\section*{Oxide growth from TEOS with inhibition by ethanol}

\subsection*{Problem}

Pure tetraethoxysilane (TEOS, label T) is fed to a hot-wall tube held at $700\,^\circ\mathrm{C}$, that is $T_0=973.15\ \mathrm{K}$, and at a total pressure $P=0.5\ \mathrm{Torr}$. Wall and wafers together offer a growing area $A_L=2\ \mathrm{m^2}$. The conversion $X$, the fraction of the fed TEOS that has been consumed, rises from zero at the inlet to $X_L=0.2$ at the outlet. Take the overall reaction to be
\begin{equation}\label{eq:reaction}
\mathrm{Si(OC_2H_5)_4}\longrightarrow \mathrm{SiO_2(s)}+2\,\mathrm{C_2H_5OH}+2\,\mathrm{C_2H_4},
\end{equation}
label ethanol E, and adopt the following model.

\begin{enumerate}
\item The gases are ideal and do not react in the gas phase. They move in steady plug flow at constant pressure: the composition is uniform over each cross-section, including the spaces between wafers, and there is no axial diffusion.
\item The surface carries $N_s$ equivalent, non-interacting sites per unit area. A TEOS or ethanol molecule adsorbs reversibly on one site without dissociating. Ethene does not adsorb.
\item Adsorbed TEOS decays with a first-order rate constant $k_s$. Each decay adds a volume $\Omega$ of oxide, releases the by-products to the gas and leaves one vacant site. Neither $N_s$ nor $\Omega$ depends on temperature.
\item Decay is so much slower than desorption of TEOS that adsorption is treated as being in equilibrium, with constants $K_{\mathrm T}$ and $K_{\mathrm E}$.
\item The constant $k_s$ obeys the Arrhenius law with a constant prefactor and activation energy $E_s$. The adsorption enthalpies $\Delta H_{\mathrm T}$ and $\Delta H_{\mathrm E}$ are constant. They are counted as adsorbed state minus gas, so exothermic adsorption has $\Delta H<0$.
\end{enumerate}

Energies are per mole, and $R_g$ is the gas constant. All values in the following table are assumed parameters, so the numerical results describe this model and are not data for a real process.

\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value \\
\hline
Site density $N_s$ & $5\ \mathrm{nm^{-2}}$ \\
Oxide volume per decay $\Omega$ & $0.045\ \mathrm{nm^3}$ \\
Decay constant $k_s(T_0)$ & $2\ \mathrm{s^{-1}}$ \\
Adsorption constant $K_{\mathrm T}(T_0)$ & $4\ \mathrm{Torr^{-1}}$ \\
Adsorption constant $K_{\mathrm E}(T_0)$ & $20\ \mathrm{Torr^{-1}}$ \\
Activation energy $E_s$ & $220\ \mathrm{kJ/mol}$ \\
Adsorption enthalpy $\Delta H_{\mathrm T}$ & $-120\ \mathrm{kJ/mol}$ \\
Adsorption enthalpy $\Delta H_{\mathrm E}$ & $-180\ \mathrm{kJ/mol}$ \\
\end{tabular}
\end{center}

\begin{itemize}
\item[(a)] Derive the growth rate $R$, in thickness per time, as a function of the partial pressures $P_{\mathrm T}$ and $P_{\mathrm E}$.
\item[(b)] Find $R$ at the inlet and at the outlet. Separate the effect of the lower TEOS pressure from that of site blocking by ethanol.
\item[(c)] Find the TEOS feed that gives the stated conversion.
\item[(d)] Derive the apparent activation energy at fixed partial pressures and evaluate it at both ends.
\item[(e)] Find the temperature at which a surface exposed to the outlet gas, with its composition held fixed, grows as fast as the inlet surface does at $T_0$.
\end{itemize}

\subsection*{Solution (a): the growth law}

Let $\theta_{\mathrm T}$, $\theta_{\mathrm E}$ and $\theta_v$ be the fractions of sites that hold TEOS, hold ethanol and are vacant. There are $N_sk_s\theta_{\mathrm T}$ decays per unit area and time, each adding the volume $\Omega$, so
\begin{equation}\label{eq:rate}
R=k\,\theta_{\mathrm T},\qquad k=\Omega N_s k_s .
\end{equation}
The constant $k$ is the growth rate of a surface filled with TEOS.

\begin{quote}
\textbf{Predict.} Ethanol does not appear in Eq.~\eqref{eq:rate}. Through which equation can it enter? Write the balance for each adsorbed species before reading on.
\end{quote}

Species $i$ adsorbs at the rate $a_iP_i\theta_v$ per site and desorbs at the rate $d_i\theta_i$, which defines the constants $a_i$ and $d_i$. TEOS is also lost by decay. In the steady state
\begin{equation}\label{eq:balance}
a_{\mathrm T}P_{\mathrm T}\theta_v=(d_{\mathrm T}+k_s)\,\theta_{\mathrm T},\qquad
a_{\mathrm E}P_{\mathrm E}\theta_v=d_{\mathrm E}\,\theta_{\mathrm E}.
\end{equation}
Premise 4 replaces $d_{\mathrm T}+k_s$ by $d_{\mathrm T}$. Both balances then read $\theta_i=K_iP_i\theta_v$, with the equilibrium constants $K_i=a_i/d_i$. Ethanol enters through the count of sites, $\theta_v+\theta_{\mathrm T}+\theta_{\mathrm E}=1$, which gives
\begin{equation}\label{eq:cover}
\theta_v=\frac{1}{D},\qquad \theta_i=\frac{K_iP_i}{D},\qquad
D=1+K_{\mathrm T}P_{\mathrm T}+K_{\mathrm E}P_{\mathrm E}.
\end{equation}
Substitution in Eq.~\eqref{eq:rate} yields the growth law
\begin{equation}\label{eq:law}
\boxed{R=\frac{k\,K_{\mathrm T}P_{\mathrm T}}{1+K_{\mathrm T}P_{\mathrm T}+K_{\mathrm E}P_{\mathrm E}}}
\end{equation}
Each product $K_iP_i$ is a pure number, so $R$ has the unit of $k$. Logarithmic differentiation gives the reaction orders,
\begin{equation}\label{eq:orders}
\frac{\partial\ln R}{\partial\ln P_{\mathrm T}}=1-\theta_{\mathrm T},\qquad
\frac{\partial\ln R}{\partial\ln P_{\mathrm E}}=-\theta_{\mathrm E}.
\end{equation}
The order in TEOS lies between 0 and 1, and the order in ethanol between $-1$ and 0.

\subsection*{Solution (b): inlet and outlet}

\begin{quote}
\textbf{Predict.} At the outlet the fraction $1-X_L$ of the TEOS is left. Is its partial pressure equal to $(1-X_L)P$, higher or lower? Count the gas molecules in Eq.~\eqref{eq:reaction}.
\end{quote}

It is lower, because each consumed molecule is replaced by four. One mole of feed becomes $1-X$ moles of TEOS, $2X$ of ethanol and $2X$ of ethene, or $1+3X$ moles in all. By Dalton's law,
\begin{equation}\label{eq:pressures}
P_{\mathrm T}=P\,\frac{1-X}{1+3X},\qquad P_{\mathrm E}=P\,\frac{2X}{1+3X}.
\end{equation}
The rate scale is the same all along the isothermal tube:
\begin{equation}
k=(0.045\ \mathrm{nm^3})(5\ \mathrm{nm^{-2}})(2\ \mathrm{s^{-1}})
=0.450\ \mathrm{nm/s}=27\ \mathrm{nm/min}.
\end{equation}
At the inlet $P_{\mathrm T}=P$ and $P_{\mathrm E}=0$. Hence $K_{\mathrm T}P_{\mathrm T}=2$, $\theta_{\mathrm T}=0.667$ and
\begin{equation}
R_{\mathrm{in}}=(27\ \mathrm{nm/min})\times 0.667=18\ \mathrm{nm/min}.
\end{equation}
At the outlet Eq.~\eqref{eq:pressures} supplies the pressures in the two products
\begin{align}
K_{\mathrm T}P_{\mathrm T}&=(4\ \mathrm{Torr^{-1}})(0.250\ \mathrm{Torr})=1,\\
K_{\mathrm E}P_{\mathrm E}&=(20\ \mathrm{Torr^{-1}})(0.125\ \mathrm{Torr})=2.50.
\end{align}
Thus $D=4.50$, $\theta_{\mathrm T}=0.222$, $\theta_{\mathrm E}=0.556$ and
\begin{equation}
R_{\mathrm{out}}=(27\ \mathrm{nm/min})\,\frac{1}{4.50}=6\ \mathrm{nm/min}.
\end{equation}

\begin{quote}
\textbf{Predict.} Suppose that ethanol diluted the gas but did not adsorb. Would the outlet rate lie nearer to $R_{\mathrm{in}}$ or to $R_{\mathrm{out}}$?
\end{quote}

Setting $K_{\mathrm E}=0$ at the outlet pressure of TEOS gives $R_{\mathrm{dep}}=13.5\ \mathrm{nm/min}$, nearer to $R_{\mathrm{in}}$. By Eq.~\eqref{eq:law}, restoring ethanol adsorption multiplies this rate by $(1+K_{\mathrm T}P_{\mathrm T})/D=1-\theta_{\mathrm E}$. The decline along the tube therefore splits into two factors:
\begin{equation}
\frac{R_{\mathrm{out}}}{R_{\mathrm{in}}}=\frac{R_{\mathrm{dep}}}{R_{\mathrm{in}}}\,(1-\theta_{\mathrm E})
=0.750\times 0.444=0.333.
\end{equation}
In this model site blocking costs more growth rate than the fall in TEOS pressure does.

The growth rate drops most steeply just behind the inlet when ethanol adsorbs, whereas with $K_{\mathrm E}=0$ it declines gently and almost linearly. The figure shows both cases against the conversion $X$ at $700\,^\circ\mathrm{C}$ and $P=0.5\ \mathrm{Torr}$, continued beyond the outlet at $X_L=0.2$. There the lower TEOS pressure alone takes the rate from 18 to 13.5 nm/min, and the gap between the curves, down to 6 nm/min, is the loss from site blocking.

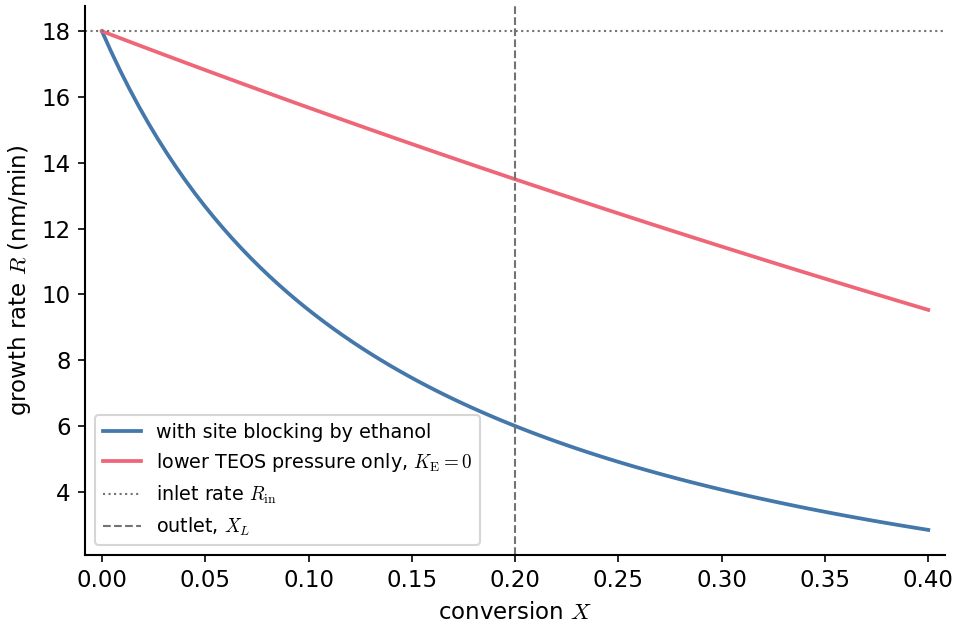

\subsection*{Solution (c): the feed}

Let $F$ be the number of TEOS molecules fed per unit time, and $A$ the growing area upstream of a cross-section.

\begin{quote}
\textbf{Predict.} Which function of the coverage must be integrated over $X$ to obtain the area: $\theta_{\mathrm T}$ or its reciprocal?
\end{quote}

A slice of area $dA$ consumes $N_sk_s\theta_{\mathrm T}\,dA$ molecules per unit time, and this equals $F\,dX$. A given step in conversion needs more area where the coverage is low, so the reciprocal appears:
\begin{equation}\label{eq:plug}
\frac{N_sk_sA_L}{F}=J,\qquad J=\int_0^{X_L}\frac{dX}{\theta_{\mathrm T}}.
\end{equation}
Write $\alpha=K_{\mathrm T}P=2$ and $\beta=K_{\mathrm E}P=10$. Equations~\eqref{eq:cover} and \eqref{eq:pressures} give
\begin{equation}
\frac{1}{\theta_{\mathrm T}}=1+\frac{1+(3+2\beta)X}{\alpha(1-X)}
=1+\frac{1}{\alpha}\left[\frac{4+2\beta}{1-X}-(3+2\beta)\right].
\end{equation}
Integration term by term leads to
\begin{equation}
J=X_L-\frac{(4+2\beta)\ln(1-X_L)+(3+2\beta)X_L}{\alpha}=0.578.
\end{equation}
Dividing by the Avogadro constant $N_A$ turns the feed into a molar flow:
\begin{equation}
\frac{F}{N_A}=\frac{N_sk_sA_L/N_A}{J}
=\frac{1.99\ \mathrm{mmol/min}}{0.578}=3.45\ \mathrm{mmol/min}.
\end{equation}
The oxide volume formed per unit time is $\Omega FX_L$. The growth rate averaged over the area is therefore $\Omega FX_L/A_L=kX_L/J=9.35\ \mathrm{nm/min}$, which lies between the two end values.

\subsection*{Solution (d): the apparent activation energy}

Define the apparent activation energy by the local slope of the Arrhenius plot, $\ln R$ against $1/T$, at fixed partial pressures:
\begin{equation}\label{eq:def}
E_{\mathrm{app}}=-R_g\left(\frac{\partial\ln R}{\partial(1/T)}\right)_{P_{\mathrm T},P_{\mathrm E}}
=R_gT^2\left(\frac{\partial\ln R}{\partial T}\right)_{P_{\mathrm T},P_{\mathrm E}}.
\end{equation}
With premise 5, the Arrhenius law and the integrated van 't Hoff equation are
\begin{align}
k(T)&=k(T_0)\exp\left[-\frac{E_s}{R_g}\left(\frac1T-\frac1{T_0}\right)\right],\label{eq:arr}\\
K_i(T)&=K_i(T_0)\exp\left[-\frac{\Delta H_i}{R_g}\left(\frac1T-\frac1{T_0}\right)\right].\label{eq:vh}
\end{align}

\begin{quote}
\textbf{Predict.} Both adsorptions are exothermic, so heating lowers both $K_{\mathrm T}$ and $K_{\mathrm E}$. Which change raises $E_{\mathrm{app}}$ and which lowers it? Use Eq.~\eqref{eq:orders} to guess the weight of each enthalpy.
\end{quote}

Start from $\ln R=\ln k+\ln(K_{\mathrm T}P_{\mathrm T})-\ln D$ and apply $R_gT^2\,\partial/\partial T$. The first two terms give $E_s$ and $\Delta H_{\mathrm T}$. For the third,
\begin{equation}\label{eq:mean}
R_gT^2\frac{\partial\ln D}{\partial T}
=\frac{K_{\mathrm T}P_{\mathrm T}\Delta H_{\mathrm T}+K_{\mathrm E}P_{\mathrm E}\Delta H_{\mathrm E}}{D}
=\theta_{\mathrm T}\Delta H_{\mathrm T}+\theta_{\mathrm E}\Delta H_{\mathrm E}\equiv\bar H .
\end{equation}
Here $\bar H$ is the adsorption enthalpy averaged over all sites, with a vacant site counted as zero. Thus $E_{\mathrm{app}}=E_s+\Delta H_{\mathrm T}-\bar H$, or
\begin{equation}\label{eq:eapp}
\boxed{E_{\mathrm{app}}=E_s+(1-\theta_{\mathrm T})\,\Delta H_{\mathrm T}-\theta_{\mathrm E}\,\Delta H_{\mathrm E}}
\end{equation}
The weights are the reaction orders, because each $K_i$ enters Eq.~\eqref{eq:law} through the product $K_iP_i$. The TEOS term is negative: heating weakens the adsorption of the reactant. The ethanol term is positive: heating frees blocked sites.

Three limits follow from Eq.~\eqref{eq:eapp}. An empty surface has $E_{\mathrm{app}}=E_s+\Delta H_{\mathrm T}=100\ \mathrm{kJ/mol}$. A surface filled with TEOS has $E_{\mathrm{app}}=E_s$. A surface filled with ethanol has $E_{\mathrm{app}}=E_s+\Delta H_{\mathrm T}-\Delta H_{\mathrm E}=280\ \mathrm{kJ/mol}$.

With the coverages of part (b), the values at the two ends are
\begin{align}
E_{\mathrm{in}}&=(220-40.0)\ \mathrm{kJ/mol}=180.0\ \mathrm{kJ/mol},\\
E_{\mathrm{out}}&=(220-93.3+100.0)\ \mathrm{kJ/mol}=226.7\ \mathrm{kJ/mol}.
\end{align}
The same decay step thus shows an apparent activation energy below $E_s$ at the inlet and above $E_s$ at the outlet. Since $R=k\theta_{\mathrm T}$, the difference $E_{\mathrm{app}}-E_s$ equals $R_gT^2\,\partial\ln\theta_{\mathrm T}/\partial T$. At the outlet, a slight warming from $T_0$ therefore increases the TEOS coverage, although TEOS adsorbs exothermically.

\subsection*{Solution (e): restoring the rate}

Hold the partial pressures at their outlet values. By Eq.~\eqref{eq:def}, the required temperature $T_1$ satisfies
\begin{equation}\label{eq:target}
\int_{T_0}^{T_1}\frac{E_{\mathrm{app}}(T)}{R_gT^2}\,dT=\ln\frac{R_{\mathrm{in}}}{R_{\mathrm{out}}}=1.10.
\end{equation}
Both enthalpies are negative, so $\bar H\le0$ and $E_{\mathrm{app}}\ge E_s+\Delta H_{\mathrm T}>0$. The integral increases with $T_1$, and there is at most one solution. Freezing $E_{\mathrm{app}}$ at $E_{\mathrm{out}}$ gives a first estimate,
\begin{equation}
\frac{1}{T_{\mathrm{est}}}=\frac{1}{T_0}-\frac{R_g}{E_{\mathrm{out}}}\ln\frac{R_{\mathrm{in}}}{R_{\mathrm{out}}},
\qquad T_{\mathrm{est}}-T_0=39.7\ \mathrm{K}.
\end{equation}

\begin{quote}
\textbf{Predict.} The coverages change as the surface warms. Is the estimate too high or too low? Find the sign of $\partial E_{\mathrm{app}}/\partial T$.
\end{quote}

Equations~\eqref{eq:cover}, \eqref{eq:vh} and \eqref{eq:mean} give $R_gT^2\,\partial\theta_i/\partial T=\theta_i(\Delta H_i-\bar H)$. Inserting this in the derivative of $E_s+\Delta H_{\mathrm T}-\bar H$ yields
\begin{align}
R_gT^2\frac{\partial E_{\mathrm{app}}}{\partial T}
&=-\left[\theta_{\mathrm T}\Delta H_{\mathrm T}^2+\theta_{\mathrm E}\Delta H_{\mathrm E}^2-\bar H^2\right]\nonumber\\
&=-\left[\theta_v\bar H^2+\theta_{\mathrm T}(\Delta H_{\mathrm T}-\bar H)^2+\theta_{\mathrm E}(\Delta H_{\mathrm E}-\bar H)^2\right].
\end{align}
The bracket is the variance of the adsorption enthalpy over the sites, and it is positive here. Hence $E_{\mathrm{app}}$ falls on heating, the integral in Eq.~\eqref{eq:target} grows more slowly than the estimate supposes, and $T_{\mathrm{est}}$ is too low.

To obtain $T_1$, insert Eqs.~\eqref{eq:arr} and \eqref{eq:vh} in Eq.~\eqref{eq:law} and solve $R(T_1)=R_{\mathrm{in}}$ numerically at the outlet pressures. The result is
\begin{equation}
T_1-T_0=42.6\ \mathrm{K},
\end{equation}
a surface temperature of $742.6\,^\circ\mathrm{C}$. At this temperature $k=84.5\ \mathrm{nm/min}$, $K_{\mathrm T}P_{\mathrm T}=0.537$ and $K_{\mathrm E}P_{\mathrm E}=0.983$, so that
\begin{equation}
R(T_1)=(84.5\ \mathrm{nm/min})\,\frac{0.537}{1+0.537+0.983}=18\ \mathrm{nm/min},
\end{equation}
the inlet rate. Between $T_0$ and $T_1$ the ethanol coverage of the model surface falls from $0.556$ to $0.390$, and its apparent activation energy falls from $227$ to $196\ \mathrm{kJ/mol}$.